# Inferring a four-site Hückel chain from its localisation sum

## Model and readings

A chain has four orthonormal site functions with site energies zero. Its Hückel matrix has $H_{12}=-t_1$, $H_{23}=-t_2$, $H_{34}=-t_3$, with all $t_k>0$ and no other couplings. Four electrons doubly occupy the lowest orbital $i$ and the next orbital $j$. Both are real and normalised, with a positive coefficient on site 1.

In chemists' notation, $(ab|cd)$ is the repulsion between the densities $ab$ and $cd$. The model keeps an on-site repulsion $U>0$ and sets all other site integrals to zero:

$$(ab|cd)=U\sum_{\mu=1}^{4}a_\mu b_\mu c_\mu d_\mu .$$

Here $a_\mu$ is the coefficient of orbital $a$ on site $\mu$, and $H$ is taken to be independent of $U$. The Jacobi rotation

$$i'=i\cos\gamma+j\sin\gamma,\qquad j'=-i\sin\gamma+j\cos\gamma$$

has determinant one, so it leaves the closed-shell Slater determinant unchanged. The localisation sum of the rotated pair is

$$D(\gamma)=(i'i'|i'i')+(j'j'|j'j').$$

The following readings are made for the exercise and rounded to a step $h$ of 0.01 eV.

| Reading | $\gamma$ | $D$ (eV) |
|---|---|---|
| $D_0$ | $0$ | 2.25 |
| $D_1$ | $\pi/8$ | 3.20 |
| $D_2$ | $\pi/4$ | 3.23 |
| $D_3$ | $3\pi/8$ | 2.27 |

The unknowns are the angle that maximises $D$, the gain at that angle, and the parameters of the chain.

## Step 1: the shape of the curve

> **Predict.** A rotation by $\pi/2$ turns $(i,j)$ into $(j,-i)$. Which harmonics of $\gamma$ can a quartic sum with this period contain?

A constant and the harmonic $4\gamma$ remain. To find their coefficients, define the densities $n=ii+jj$, $d=ii-jj$ and $p=ij$. Then

$$i'i'=\tfrac12 n+u,\qquad j'j'=\tfrac12 n-u,\qquad u=\tfrac12 d\cos2\gamma+p\sin2\gamma .$$

The integrals are bilinear and symmetric in the two densities, so the terms $(n|u)$ cancel and $D=\tfrac12(n|n)+2(u|u)$. Expanding $(u|u)$ gives

$$D(\gamma)-D(0)=A(1-\cos4\gamma)+B\sin4\gamma,$$

$$A=(ij|ij)-\tfrac14(ii-jj|ii-jj),\qquad B=(ii-jj|ij).$$

For $R=\sqrt{A^2+B^2}>0$, define $\alpha$ in $[0,\pi/2)$ by

$$\cos4\alpha=-\frac{A}{R},\qquad \sin4\alpha=\frac{B}{R}.$$

The two harmonic terms then combine:

$$\boxed{D(\gamma)-D(0)=A+\sqrt{A^2+B^2}\,\cos4(\gamma-\alpha)}$$

The maximum lies at $\gamma=\alpha$, and the gain there is $G=A+R$. Since $R\ge|A|$, the gain is never negative. For $R=0$ the curve is flat. This step used real orbitals and the bilinearity and symmetry of the integrals, so it does not depend on the Hückel or on-site premises.

## Step 2: from the readings to the angle

> **Predict.** The curve has three free coefficients and there are four readings. Which combination of readings should vanish?

Write $D=M-A\cos4\gamma+B\sin4\gamma$, where $M=D(0)+A$ is the mean of the curve. At the four angles it takes the values $M-A$, $M+B$, $M+A$ and $M-B$. Hence $D_0-D_1+D_2-D_3$ vanishes for unrounded values. The readings give 0.01 eV, within the bound $2h$ that four roundings permit.

The patterns $(1,1,1,1)$, $(-1,0,1,0)$ and $(0,1,0,-1)$ that multiply $M$, $A$ and $B$ are orthogonal. Least squares with equal weights therefore reduces to three projections:

$$M=\frac{D_0+D_1+D_2+D_3}{4},\qquad A=\frac{D_2-D_0}{2},\qquad B=\frac{D_1-D_3}{2}.$$

They give $M$ = 2.7375 eV, $A$ = 0.490 eV and $B$ = 0.465 eV, so $R$ = 0.6755 eV. Both $A$ and $B$ are positive, which puts $4\alpha$ in the second quadrant. Thus $\alpha$ = 34.12° and $G$ = 1.166 eV.

The fitted curve meets all four readings within their rounding and peaks between $D_1$ and $D_2$, at $\gamma=\alpha$. The plot shows $D=M+R\cos4(\gamma-\alpha)$ over one period, with $M$, $R$ and $\alpha$ fixed at the values just found. The curve starts a distance $A$ below its mean and rises a distance $R$ above it, to 3.413 eV, so the whole rise is the gain $G=A+R$.

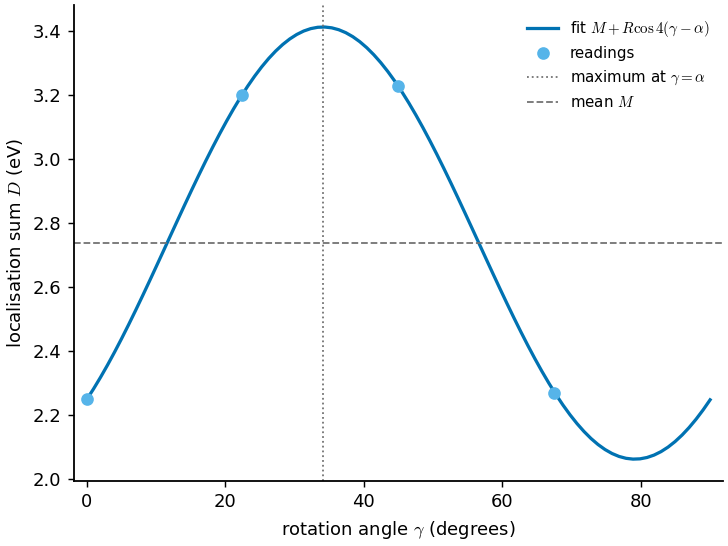

## Step 3: from the chain to the curve

> **Predict.** Can the readings determine all three couplings?

They cannot. Multiplying $H$ by a positive constant leaves its eigenvectors, and hence $D$, unchanged. The parameters to seek are $U$, $x=t_1/t_2$ and $y=t_3/t_2$.

The matrix $H$ couples sites $(1,3)$ to sites $(2,4)$ through a block $-T$. Write the singular value decomposition of $T$ as

$$T=\begin{pmatrix}t_1&0\\t_2&t_3\end{pmatrix}=e_i\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix}\begin{pmatrix}\cos\phi&\sin\phi\end{pmatrix}+e_j\begin{pmatrix}\sin\theta\\-\cos\theta\end{pmatrix}\begin{pmatrix}\sin\phi&-\cos\phi\end{pmatrix}.$$

Put $\delta=\theta-\phi$ and $\chi=\theta+\phi$. Sums and differences of the diagonal entries, and of the off-diagonal entries, give

$$t_1+t_3=(e_i+e_j)\cos\delta,\qquad t_2=(e_i+e_j)\sin\delta,$$

$$t_1-t_3=(e_i-e_j)\cos\chi,\qquad t_2=(e_i-e_j)\sin\chi .$$

For positive couplings these are solved with $e_i>e_j>0$, $0<\delta<\pi/2$ and $\delta<\chi<\pi-\delta$. Dividing within each pair yields

$$x+y=\cot\delta,\qquad x-y=\cot\chi .$$

The four levels are $\pm e_i$ and $\pm e_j$. The occupied ones, $-e_i$ and $-e_j$, have the coefficients, in site order,

$$i=\frac{(\cos\theta,\ \cos\phi,\ \sin\theta,\ \sin\phi)}{\sqrt2},\qquad j=\frac{(\sin\theta,\ \sin\phi,\ -\cos\theta,\ -\cos\phi)}{\sqrt2}.$$

The ranges above imply $0<\theta<\pi/2$, so the sign convention is met.

> **Predict.** What does the Jacobi rotation do to $\theta$ and $\phi$?

By the addition theorems it replaces them with $\theta-\gamma$ and $\phi-\gamma$. The two rotated orbitals have the same sum of fourth powers of their coefficients. Adding both with $\cos^4z+\sin^4z=(3+\cos4z)/4$ gives

$$D(\gamma)=\frac{3U}{4}+\frac U4\cos2\delta\,\cos(4\gamma-2\chi).$$

## Step 4: the inversion

On the branch $\cos2\delta>0$, comparison with $D=M+R\cos4(\gamma-\alpha)$ gives

$$U=\frac{4M}{3},\qquad q\equiv\cos2\delta=\frac{3R}{M},\qquad \chi=2\alpha,$$

$$x=\frac{\cot\delta+\cot\chi}{2},\qquad y=\frac{\cot\delta-\cot\chi}{2}.$$

The readings yield $q$ = 0.7403, $\delta$ = 21.12° and $\chi$ = 68.25°. Hence $U$ = 3.650 eV, $x$ = 1.494 and $y$ = 1.095.

> **Predict.** The replacements $\delta\to\pi/2-\delta$ and $\chi\to\chi+\pi/2$ reverse both cosines and leave the curve unchanged. Does a second chain fit the readings?

That branch gives $x=(\tan\delta-\tan\chi)/2$, which here equals -1.06. A negative ratio contradicts the premise of positive couplings, so the first solution is the unique one within the model.

At $\gamma=\alpha$ the rotated angles are $\delta/2$ and $-\delta/2$. The localised orbital $i'$ therefore has the weight $\cos^2(\delta/2)$ = 0.966 on sites 1 and 2, and $j'$ has the same weight on sites 3 and 4.

## Step 5: how the errors carry through

Model the rounding errors as independent and uniform on $[-h/2,h/2]$. Each then has the standard deviation $s=h/\sqrt{12}$ = 0.0029 eV. All propagation below is to first order in these errors.

The orthogonal projections of Step 2 make the errors of $M$, $A$ and $B$ uncorrelated, with $\sigma_M=s/2$ and $\sigma_A=\sigma_B=s/\sqrt2$. Differentiating the definitions of $R$ and $\alpha$ gives

$$\mathrm dR=\frac{A\,\mathrm dA+B\,\mathrm dB}{R},\qquad \mathrm d\alpha=\frac{B\,\mathrm dA-A\,\mathrm dB}{4R^2}.$$

These are orthogonal combinations of two uncorrelated errors of equal variance, so $R$, $\alpha$ and $M$ are uncorrelated too. With $\mathrm dG=\mathrm dA+\mathrm dR$ and $U=4M/3$,

$$\sigma_R=\frac{s}{\sqrt2},\qquad \sigma_\alpha=\frac{s}{4\sqrt2\,R},\qquad \sigma_G=s\sqrt{\frac GR},\qquad \sigma_U=\frac{2s}{3}.$$

> **Predict.** The sum $x+y$ comes from the amplitude-to-mean ratio of the curve, and the difference $x-y$ from its phase. Which is determined better?

The relative errors of $R$ and $M$ add in quadrature:

$$\sigma_q=qs\sqrt{\frac1{2R^2}+\frac1{4M^2}}.$$

Use $\mathrm dq=-2\sin2\delta\,\mathrm d\delta$ and $\mathrm d\cot z=-\mathrm dz/\sin^2z$. The standard deviations $\sigma_\pm$ of $x\pm y$ are then

$$\sigma_+=\frac{\sigma_q}{4\sin^3\delta\,\cos\delta},\qquad \sigma_-=\frac{2\sigma_\alpha}{\sin^2\chi}.$$

Here $\sigma_+$ = 0.0130 and $\sigma_-$ = 0.0018, so the difference is determined better. At fixed $U$ and $s$, the first-order error $\sigma_+$ grows as $\delta^{-3}$ when the central bond weakens and $\delta\to0$.

The errors of the sum and the difference are uncorrelated, because one depends on $R$ and $M$ and the other on $\alpha$. The two ratios therefore have equal standard deviations and a correlation coefficient $\rho$:

$$\sigma_x=\sigma_y=\tfrac12\sqrt{\sigma_+^2+\sigma_-^2},\qquad \rho=\frac{\sigma_+^2-\sigma_-^2}{\sigma_+^2+\sigma_-^2}.$$

The value $\rho$ = 0.96 is positive, so the errors of $x$ and $y$ tend to have the same sign.

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $\alpha$ (degrees) | 34.12 | 0.04 |
| $G$ (eV) | 1.166 | 0.004 |
| $U$ (eV) | 3.650 | 0.002 |
| $t_1/t_2$ | 1.494 | 0.007 |
| $t_3/t_2$ | 1.095 | 0.007 |

The readings are the rounded values of a model chain with the assumed parameters $U$ = 3.65 eV, $t_1/t_2$ = 1.5 and $t_3/t_2$ = 1.1. Each of the three inferred parameters lies within one standard deviation of its assumed value.